# Erased-threshold jump in erratic erase

**Conventions.** A floating-gate cell is erased by a positive source voltage. Electrons tunnel from the floating gate through the oxide of thickness $t_{ox}$ into the source. $Q$ is the floating-gate charge with its sign, so erase raises $Q$. $F>0$ is the magnitude of the oxide field over the source, which points from source to floating gate. $C_{pp}$ is the capacitance between control gate and floating gate, and $C_T$ is the total capacitance of the floating gate. Thresholds are measured at the control gate.

**Premises.**

- All capacitances are constant, and all terminal voltages are fixed during the erase pulse.
- The field is uniform over the tunnelling area $S$, and tunnelling there is the one current that changes $Q$.
- Without trapped holes the current density is $J=aF^2e^{-B/F}$, with constant $a$ and $B$.
- Trapped holes act through the tunnelling current. Their own electrostatic contribution to the floating-gate potential and to the threshold is set to zero.

## Problem 1. From charge to field and threshold

The floating gate couples to control gate, source, drain and body through $C_{pp}$, $C_S$, $C_D$ and $C_B$. Find how the oxide field during erase and the threshold at read depend on $Q$.

**Solution.** The charge on the floating gate, at potential $V_F$, is

$$Q=C_{pp}(V_F-V_G)+C_S(V_F-V_S)+C_D(V_F-V_D)+C_B(V_F-V_B).$$

With $C_T=C_{pp}+C_S+C_D+C_B$ this gives

$$V_F=\frac{Q+C_{pp}V_G+C_SV_S+C_DV_D+C_BV_B}{C_T}.$$

Let a constant $V_0$ collect the flat-band voltage and the band bending in the source, both taken as fixed during the pulse. The oxide field is then

$$F=\frac{V_S-V_F-V_0}{t_{ox}},\qquad \frac{dF}{dQ}=-\frac{1}{C_Tt_{ox}}.$$

At read, source and body are grounded and the drain has a fixed voltage $V_D$. The cell reaches threshold when $V_F$ equals a fixed value $V_F^*$. Setting $V_G=V_T$ in the expression for $V_F$ gives

$$V_T=\frac{C_TV_F^*-C_DV_D-Q}{C_{pp}},\qquad \frac{dV_T}{dQ}=-\frac{1}{C_{pp}}.$$

Removing electrons raises $Q$, and therefore lowers both the field and the threshold. Eliminating $dQ$ gives

$$dV_T=\frac{C_Tt_{ox}}{C_{pp}}\,dF .$$

## Problem 2. A local hole cluster as a whole-cell multiplier

Trapped holes raise the tunnelling current density by a factor $g$ over a fraction $\varphi$ of the area $S$. The factor $g$ is taken as independent of field. Find the factor $M$ by which the current of the whole cell rises.

**Solution.** The unaffected area is $(1-\varphi)S$ and the affected area is $\varphi S$. Both see the same $F$, so their currents add to

$$I=\left[(1-\varphi)+\varphi g\right]S\,aF^2e^{-B/F}.$$

The current without holes is $SaF^2e^{-B/F}$. Hence

$$I=M\,S\,aF^2e^{-B/F},\qquad M=1+\varphi(g-1).$$

It is $M$, and not the local factor $g$, that governs the discharge of the floating gate, because the gate is a single conductor with one charge $Q$.

## Problem 3. Field during the pulse

The pulse starts at field $F_0$.

(a) Find $F(t)$ for constant $M$.

(b) Find the final field when $M$ changes during a pulse of length $t_p$.

**Solution.** (a) Erase raises the charge at the rate $dQ/dt=I$. With $dF/dQ$ from Problem 1,

$$\frac{dF}{dt}=-\frac{M S a}{C_Tt_{ox}}\,F^2e^{-B/F}.$$

The variable $u=e^{B/F}$ makes this equation linear:

$$\frac{du}{dt}=-\frac{B}{F^2}\,e^{B/F}\,\frac{dF}{dt}=MK,\qquad K=\frac{BSa}{C_Tt_{ox}}.$$

With $u_0=e^{B/F_0}$, integration gives $u=u_0+MKt$, or

$$F(t)=\frac{B}{\ln\left(e^{B/F_0}+MKt\right)}.$$

$M$ and $t$ enter through their product. A cell with multiplier $M$ therefore ends a pulse of length $t_p$ at the field that a normal cell reaches after a time $Mt_p$.

(b) For a multiplier $M(t)$ the equation $du/dt=KM(t)$ integrates to

$$u(t_p)=u_0+K\int_0^{t_p}M(t)\,dt=u_0+K\bar M t_p .$$

The final field follows from the time average $\bar M$ in place of $M$. If the holes are captured at half the pulse length and stay, then $\bar M=(1+M)/2$.

## Problem 4. Final field after a long pulse

The same pulse, from the same starting field, ends at $F_1$ for $M=1$ and at $F_M$ for a constant $M>1$. Relate $F_M$ to $F_1$, first for any pulse length and then for a long pulse.

**Solution.** Let $u_1=e^{B/F_1}=u_0+Kt_p$. Then $Kt_p=u_1-u_0$, and the cell with holes ends at

$$u_M=u_0+M(u_1-u_0)=u_1\left[M-(M-1)\varepsilon\right],\qquad \varepsilon=\frac{u_0}{u_1}=e^{B/F_0-B/F_1}.$$

Taking the logarithm,

$$\frac{B}{F_M}=\frac{B}{F_1}+\ln\left[M-(M-1)\varepsilon\right].$$

A pulse is long when $Kt_p\gg u_0$, which means $\varepsilon\ll1$. In the limit $\varepsilon\to0$ the bracket becomes $M$, so that

$$\frac{B}{F_M}=\frac{B}{F_1}+\ln M,\qquad F_M=\frac{F_1}{1+\dfrac{F_1}{B}\ln M}.$$

The starting field has dropped out of this relation between $F_M$ and $F_1$.

For finite $\varepsilon$ and $M>1$ the bracket is smaller than $M$. The long-pulse formula therefore gives a final field below that of the full solution, and it overestimates the extra discharge.

## Problem 5. The threshold jump

In one cycle the cell is erased without trapped holes, in another with them. Pulse voltages and pulse length are the same. Find the difference $\Delta V_T=V_{T,1}-V_{T,M}$ of the erased thresholds, and its sensitivity to $M$.

**Solution.** The relation $dV_T=(C_Tt_{ox}/C_{pp})\,dF$ has a constant coefficient. Integrating it from $F_M$ to $F_1$ gives

$$\Delta V_T=\frac{C_T}{C_{pp}}\,t_{ox}\,(F_1-F_M).$$

The constant $V_0$ cancels because it is the same at both end points. For $M>1$ the field $F_M$ is below $F_1$, so $\Delta V_T$ is positive and the cell with holes has the lower threshold. Inserting the long-pulse field,

$$\Delta V_T=\frac{C_Tt_{ox}}{C_{pp}}\;\frac{F_1^2\ln M}{B+F_1\ln M}.$$

Differentiating $B/F_M=B/F_1+\ln M$ at fixed $F_1$ gives $dF_M/d\ln M=-F_M^2/B$, hence

$$\frac{d\,\Delta V_T}{d\ln M}=\frac{C_Tt_{ox}}{C_{pp}}\,\frac{F_M^2}{B}.$$

Since $F_M$ falls as $M$ grows, each further multiplication of the current by the same factor adds a smaller step to the jump.

If the holes are released before the next erase, $M$ returns to 1 and the next long pulse ends at $F_1$ again. The erased threshold then rises by the same $\Delta V_T$. Capture and release thus move the erased threshold between two levels, which is the erratic behaviour.

## Problem 6. NOR cell with hole-enhanced source erase

A model NOR cell has a tunnel oxide of 10 nm. All other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Tunnelling slope $B$ | 2.4 × 10⁸ V/cm |
| Tunnelling prefactor $a$ | 10⁻⁶ A/V² |
| Tunnelling area $S$ | 3 × 10⁻¹⁰ cm² |
| Total capacitance $C_T$ | 10⁻¹⁵ F |
| Coupling ratio $C_{pp}/C_T$ | 0.6 |
| Starting field $F_0$ | 1.1 × 10⁷ V/cm |
| Pulse length $t_p$ | 0.01 s |
| Normal erased threshold $V_{T,1}$ | 1 V |
| Area fraction $\varphi$ with holes | 0.01 |
| Local current factor $g$ | 1000 |

(a) Find the normal final field and check that the pulse is long.

(b) Find $M$, $F_M$ and the threshold jump.

(c) Decide whether the cell conducts with its control gate at 0 V, and find the multiplier at which this begins.

(d) Repeat the decision for holes captured at half the pulse length.

**Solution.** (a) The rate constant is $K=BSa/(C_Tt_{ox})=$ 7.20 × 10¹³ s⁻¹. The field without holes ends at

$$F_1=\frac{B}{\ln\left(e^{B/F_0}+Kt_p\right)},$$

which is 8.789 × 10⁶ V/cm. The ratio that measures the pulse length is $\varepsilon=e^{B/F_0-B/F_1}=$ 0.00413. It is below one hundredth, so the long-pulse formula applies. The normal erase lowers the threshold by $C_Tt_{ox}(F_0-F_1)/C_{pp}=$ 3.68 V, from a starting threshold of 4.68 V.

(b) The whole-cell multiplier is $M=1+\varphi(g-1)=$ 10.99, with $\ln M=$ 2.397. The final field with holes is

$$F_M=\frac{F_1}{1+(F_1/B)\ln M},$$

which is 8.080 × 10⁶ V/cm. The voltage across the oxide ends lower by $t_{ox}(F_1-F_M)=$ 0.709 V. Division by the coupling ratio gives the jump:

$$\Delta V_T=\frac{C_Tt_{ox}(F_1-F_M)}{C_{pp}},$$

with the value **1.182 V**.

The full solution of Problem 4, with $\varepsilon$ kept, gives 1.180 V. The long-pulse value is the larger of the two, as derived there. The jump corresponds to $C_Tt_{ox}(F_1-F_M)/e=$ 4430 extra electrons removed, where $e$ is the elementary charge. A normal cell would need a pulse of $Mt_p=$ 0.110 s to reach the same final field.

(c) The erased threshold with holes is $V_{T,1}-\Delta V_T=$ −0.182 V. It is negative, so the cell conducts with its control gate at 0 V. In a NOR array the cells of a column lie in parallel between bit line and source, and the current of this unselected cell adds to that of the selected one.

Conduction at 0 V begins when $\Delta V_T=V_{T,1}$. The final field is then

$$F_c=F_1-\frac{C_{pp}V_{T,1}}{C_Tt_{ox}},$$

which is 8.189 × 10⁶ V/cm. The long-pulse relation $\ln M_c=B/F_c-B/F_1$ gives $M_c=$ 7.39. The multiplier found in (b) exceeds this limit, in agreement with the negative threshold.

(d) For capture at half the pulse length, Problem 3 gives $\bar M=(1+M)/2=$ 6.00. This is below $M_c$. With $\bar M$ in place of $M$ the jump is 0.902 V, and the erased threshold stays positive at 0.0984 V. In this model cell the same hole cluster causes conduction at 0 V when it is present from the start of the pulse, but not when it forms halfway through.

Holes captured halfway through the pulse leave the erased threshold above 0 V, whereas holes present from the start bring it below. The figure shows this threshold from the long-pulse formula against $\bar M$, with $F_1=$ 8.789 × 10⁶ V/cm, $V_{T,1}=$ 1 V and the other cell parameters held fixed. The curve crosses 0 V at $M_c=$ 7.39, between the two cases, and flattens as $\bar M$ grows.

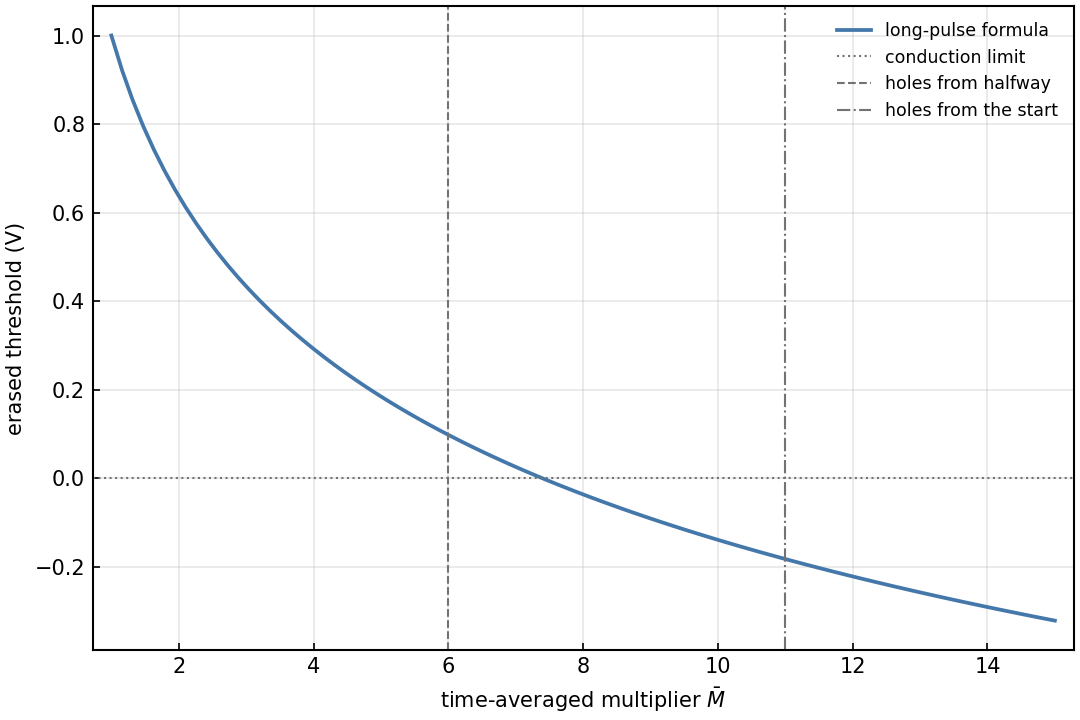

